## Charge transfer in one interface bond by electronegativity equalisation

A bond between a metal atom A and a semiconductor atom B crosses the interface of a contact. Let $q$ be the number of electrons that A gives to B. The aim is to find the value of $q$ that minimises the energy of the bonded pair, and the condition under which this minimum exists.

### Premises and conventions

The elementary charge is $e>0$. The charge of an atom is written as $Q$ in units of $e$, so that an atom which has lost electrons has $Q>0$. The pair is neutral as a whole, hence

$$Q_A=q,\qquad Q_B=-q. \tag{1}$$

A positive $q$ means that electrons have moved from A to B; a negative $q$ means the reverse.

The derivation uses four premises.

1. The energy of each atom is a smooth quadratic function of its charge for $-1\le Q\le 1$. Fractional charges are admitted because the two bonded atoms share electrons.
2. The charges of the two atoms interact as point charges at the bond length $d$ in vacuum. Other bonds and the polarisation of the surroundings are left out of the model.
3. Any further bonding energy $C(d)$ is independent of $q$.
4. The bond length is held fixed while $q$ is varied.

For each atom, $I$ is the ionisation energy and $A$ the electron affinity, both counted from the neutral atom:

$$I=E(1)-E(0),\qquad A=E(0)-E(-1). \tag{2}$$

A positive $A$ therefore means that the negative ion lies below the neutral atom in energy. The Mulliken electronegativity and the hardness are defined as

$$X=\frac{I+A}{2},\qquad \eta=I-A. \tag{3}$$

Both are energies. The hardness is defined here without a factor $1/2$, and this choice fixes the factors in all later formulas.

### Step 1: the energy of one atom

By the first premise the energy of an atom has the form

$$E(Q)=E(0)+bQ+cQ^2 .$$

The two definitions (2) give two linear equations for the coefficients:

$$b+c=I,\qquad b-c=A .$$

The first follows from $Q=1$. The second follows from $Q=-1$, where $E(-1)-E(0)=-b+c=-A$. Half the sum and half the difference of the two equations are

$$b=\frac{I+A}{2}=X,\qquad c=\frac{I-A}{2}=\frac{\eta}{2}.$$

The atomic energy is therefore

$$E(Q)=E(0)+XQ+\tfrac12\eta Q^2. \tag{4}$$

Its derivatives give the two parameters a direct meaning. The slope at the neutral atom is $dE/dQ=X$. Since the electron number $N$ falls by one when $Q$ rises by one, $X=-dE/dN$ at neutrality: it is the energy cost per electron of removing a small amount of electronic charge. The second derivative is $\eta$, the rate at which this cost grows as the atom becomes more positive.

### Step 2: the interaction of the two charges

The charges $+qe$ and $-qe$ attract each other at a distance $r$ with a force of magnitude $q^2e^2/(4\pi\varepsilon_0r^2)$. With the zero of energy at infinite separation, their interaction energy at the bond length is minus the work needed to separate them:

$$U(d)=-\int_d^\infty\frac{q^2e^2}{4\pi\varepsilon_0r^2}\,dr
=-\frac{q^2e^2}{4\pi\varepsilon_0d}.$$

It is convenient to write

$$J=\frac{e^2}{4\pi\varepsilon_0d},\qquad U=-Jq^2. \tag{5}$$

The quantity $J$ is the magnitude of the interaction energy of two unit charges at the distance $d$. The pair is counted once, so no factor $1/2$ appears in $U$.

### Step 3: the energy of the pair

Insert $Q_A=q$ and $Q_B=-q$ into the two atomic energies (4), and add the interaction (5). Measured from the pair with $q=0$ at the same bond length, the energy is

$$\Delta E(q)=X_Aq+\tfrac12\eta_Aq^2-X_Bq+\tfrac12\eta_Bq^2-Jq^2 .$$

The neutral-atom energies and $C(d)$ have cancelled in this difference. With the abbreviations

$$\Delta X=X_B-X_A,\qquad D=\eta_A+\eta_B-2J, \tag{6}$$

the energy becomes

$$\Delta E(q)=-\Delta X\,q+\tfrac12Dq^2. \tag{7}$$

The linear term favours transfer towards the atom with the larger electronegativity. In the quadratic term, the hardnesses oppose the transfer and the attraction between the resulting ions assists it. The factor 2 in front of $J$ arises because $-Jq^2$ must be written as $\tfrac12(-2J)q^2$.

### Step 4: the minimum and its stability

The first two derivatives of (7) are

$$\frac{d\Delta E}{dq}=-\Delta X+Dq,\qquad \frac{d^2\Delta E}{dq^2}=D .$$

For $D\ne0$ the first derivative vanishes at $q=\Delta X/D$. Written out, this is

$$\boxed{\,q=\frac{X_B-X_A}{\eta_A+\eta_B-\dfrac{2e^2}{4\pi\varepsilon_0d}}\,},\qquad
\eta_A+\eta_B>\frac{2e^2}{4\pi\varepsilon_0d}. \tag{8}$$

The inequality is the condition $D>0$. That it ensures a minimum is seen by completing the square:

$$\Delta E(q)=\frac D2\left(q-\frac{\Delta X}{D}\right)^2-\frac{(\Delta X)^2}{2D}. \tag{9}$$

For $D>0$ the first term is non-negative and vanishes at the charge (8) alone. This charge is therefore the unique minimum of the quadratic function, and the energy released by the transfer is

$$-\Delta E_{\min}=\frac{(X_B-X_A)^2}{2D}. \tag{10}$$

For $D<0$ the same stationary point is a maximum. For $D=0$ the energy is linear in $q$ if $\Delta X\ne0$, and constant if $\Delta X=0$; it has no unique minimum in either case.

With $D>0$ the sign of $q$ equals the sign of $X_B-X_A$. Electrons move to the more electronegative atom, as the linear term in (7) requires.

### Step 5: what is equalised

The minimum can also be expressed as a balance between the atoms. Treat the two charges as independent for a moment, and write the charge-dependent energy as

$$G(Q_A,Q_B)=X_AQ_A+\tfrac12\eta_AQ_A^2+X_BQ_B+\tfrac12\eta_BQ_B^2+JQ_AQ_B .$$

Setting $Q_A=q$ and $Q_B=-q$ restores (7). The effective electronegativity of each atom in the bond is defined as the derivative of $G$ with respect to its own charge:

$$\widetilde X_A=\frac{\partial G}{\partial Q_A}=X_A+\eta_AQ_A+JQ_B,\qquad
\widetilde X_B=\frac{\partial G}{\partial Q_B}=X_B+\eta_BQ_B+JQ_A .$$

The terms with $J$ are the electrostatic energy of a unit positive charge in the potential of the other atom. A small transfer $\delta q$ from A to B changes $Q_A$ by $+\delta q$ and $Q_B$ by $-\delta q$. The energy changes to first order by

$$\delta G=(\widetilde X_A-\widetilde X_B)\,\delta q .$$

At the minimum this must vanish for either sign of $\delta q$, so $\widetilde X_A=\widetilde X_B$. With (1), the equality reads

$$X_A+(\eta_A-J)q=X_B-(\eta_B-J)q ,$$

and collecting the terms in $q$ gives (8) again. The equalised quantity thus includes the potential of the neighbouring ion. Substitution of $q=\Delta X/D$ into the left-hand side gives the common value

$$\widetilde X=\frac{(\eta_B-J)X_A+(\eta_A-J)X_B}{D}. \tag{11}$$

The two weights $(\eta_B-J)/D$ and $(\eta_A-J)/D$ add up to one. If $J$ is smaller than both hardnesses, both weights are positive and $\widetilde X$ lies between $X_A$ and $X_B$ when these differ.

### Step 6: the stability condition in terms of whole electrons

The energies of complete transfer follow from (7) with $q=1$ and $q=-1$. Use of (3) gives

$$\Delta E(1)=I_A-A_B-J,\qquad \Delta E(-1)=I_B-A_A-J. \tag{12}$$

The first expression is the cost of ionising A, less the energy gained when B accepts the electron, less the attraction of the two ions. The second describes the reverse transfer. Since the linear terms in (7) cancel in the sum,

$$D=\Delta E(1)+\Delta E(-1). \tag{13}$$

Stability therefore means that the mean energy of the two complete transfers lies above the neutral pair. Equation (13) also confirms the coefficient of $J$: each ion pair contributes one attraction energy, and the sum contains two.

### Step 7: dependence on the bond length

Let $k=e^2/(4\pi\varepsilon_0)$, so that $J=k/d$, and let $\eta_A+\eta_B>0$. The denominator vanishes at the critical length

$$d_c=\frac{2k}{\eta_A+\eta_B}. \tag{14}$$

The condition $D>0$ is equivalent to $d>d_c$. Division of the numerator and denominator of (8) by $\eta_A+\eta_B$ yields

$$q=q_\infty\,\frac{d}{d-d_c},\qquad q_\infty=\frac{X_B-X_A}{\eta_A+\eta_B}. \tag{15}$$

Here $q_\infty$ is the value obtained when the attraction between the ions is omitted. The factor $d/(d-d_c)$ exceeds one for every stable bond length, so the attraction enlarges the transfer. For $q\ne0$, differentiation gives the relative sensitivity

$$\frac{d}{q}\frac{dq}{dd}=1-\frac{d}{d-d_c}=-\frac{d_c}{d-d_c}=-\frac{2J}{D}. \tag{16}$$

The magnitude of the transferred charge falls as the bond is stretched, and its sensitivity grows without bound as $d$ approaches $d_c$ from above.

The first premise sets a further limit, because the atomic energies were specified for $-1\le Q\le1$. The charge (8) lies in this interval if $D\ge|\Delta X|$ and $D>0$. When $\eta_A+\eta_B>|\Delta X|$, both conditions hold for

$$d\ge d_1=\frac{2k}{\eta_A+\eta_B-|\Delta X|}\quad\text{with } d>d_c. \tag{17}$$

Suppose $\Delta X>0$. If $0<D<\Delta X$, the derivative $-\Delta X+Dq$ is negative throughout the interval, and the lowest energy in the interval is at $q=1$. If $D\le0$, the energy is linear or concave and its lowest value lies at an end of the interval; since $\Delta E(1)-\Delta E(-1)=-2\Delta X<0$, this end is again $q=1$. For $\Delta X<0$ the same argument with A and B exchanged gives $q=-1$. Below $d_1$, the restricted model thus assigns a complete electron transfer instead of the value (8).

### Numerical illustration: a model bond at a nickel silicide contact

Consider a model metal–semiconductor bond in which A takes the place of Ni and B the place of Si at a nickel silicide contact. The atomic energies and the bond length are assumed parameters, and the results belong to this model:

| Assumed parameter | Atom A | Atom B |
|---|---:|---:|
| Ionisation energy $I$ (eV) | 7.6 | 8.2 |
| Electron affinity $A$ (eV) | 1.2 | 1.4 |

The assumed bond length is $d=$ 0.24 nm.

Equation (3) gives the electronegativities $X_A=$ 4.40 eV and $X_B=$ 4.80 eV, and the hardnesses $\eta_A=$ 6.40 eV and $\eta_B=$ 6.80 eV. Their combinations are

- $X_B-X_A=$ 0.400 eV,
- $\eta_A+\eta_B=$ 13.2 eV.

At the assumed bond length the attraction energy of two unit charges is $J=$ 6.00 eV. The denominator is then

$$D=\eta_A+\eta_B-2J,$$

with the value 1.20 eV. It is positive, so the stationary point is a minimum. Equation (8) gives

$$q=\frac{X_B-X_A}{D},$$

with the value **0.333 electrons**, transferred from the metal atom A to the semiconductor atom B. The energy released by this transfer is 0.0667 eV by (10).

The effective electronegativities of both atoms meet at 4.53 eV. This lies between the two initial values, as $J$ is smaller than both hardnesses.

The critical length is $d_c=$ 0.218 nm, and the limit for partial transfer is $d_1=$ 0.225 nm. The assumed bond is longer than both, so the result satisfies the stability condition and the charge range of the first premise. Without the attraction between the ions the transfer would be $q_\infty=$ 0.0303 electrons; the attraction multiplies it by 11.0.

The relative sensitivity (16) is −10.0. For a finite change of length, (8) is evaluated anew: at an assumed longer bond of 0.25 nm the transfer falls to 0.238 electrons.

How does the transferred charge change as the bond is stretched? The plot shows the charge of lowest energy within $-1\le q\le 1$ against the bond length, with the atomic energies of the table held fixed. Up to $d_1=$ 0.225 nm a whole electron is transferred; beyond it the charge falls steeply at first and then more slowly, and it stays above $q_\infty$ over the whole range shown.

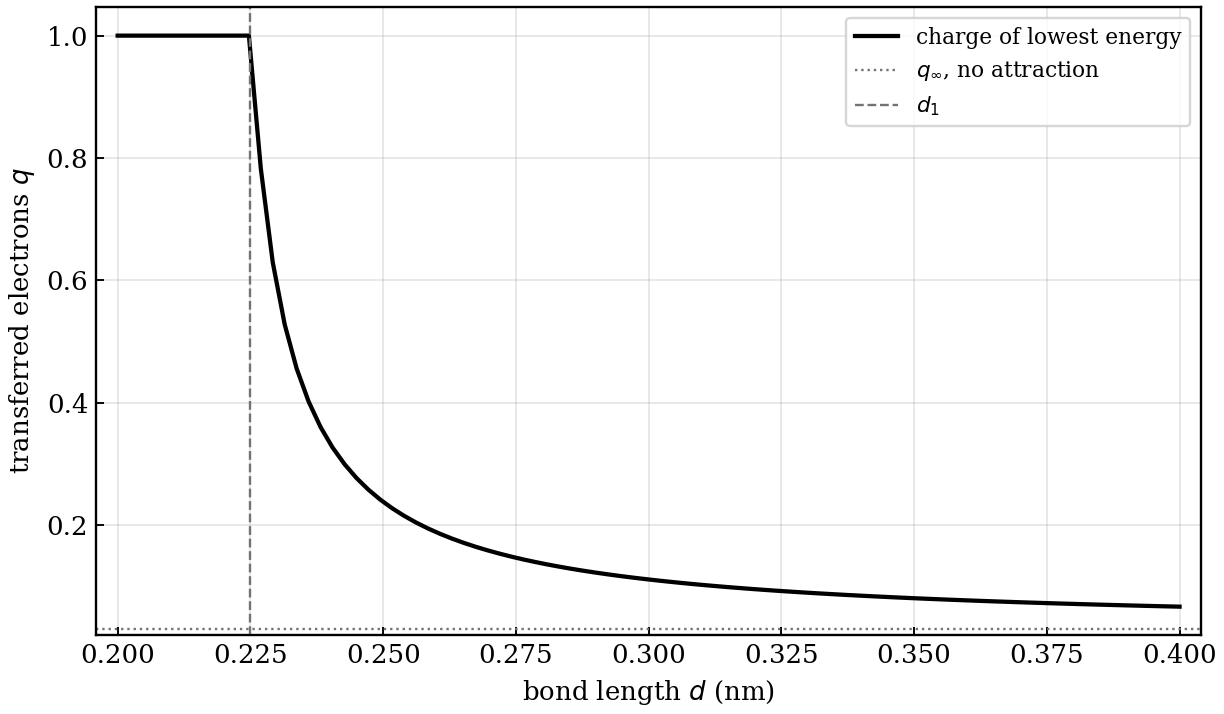

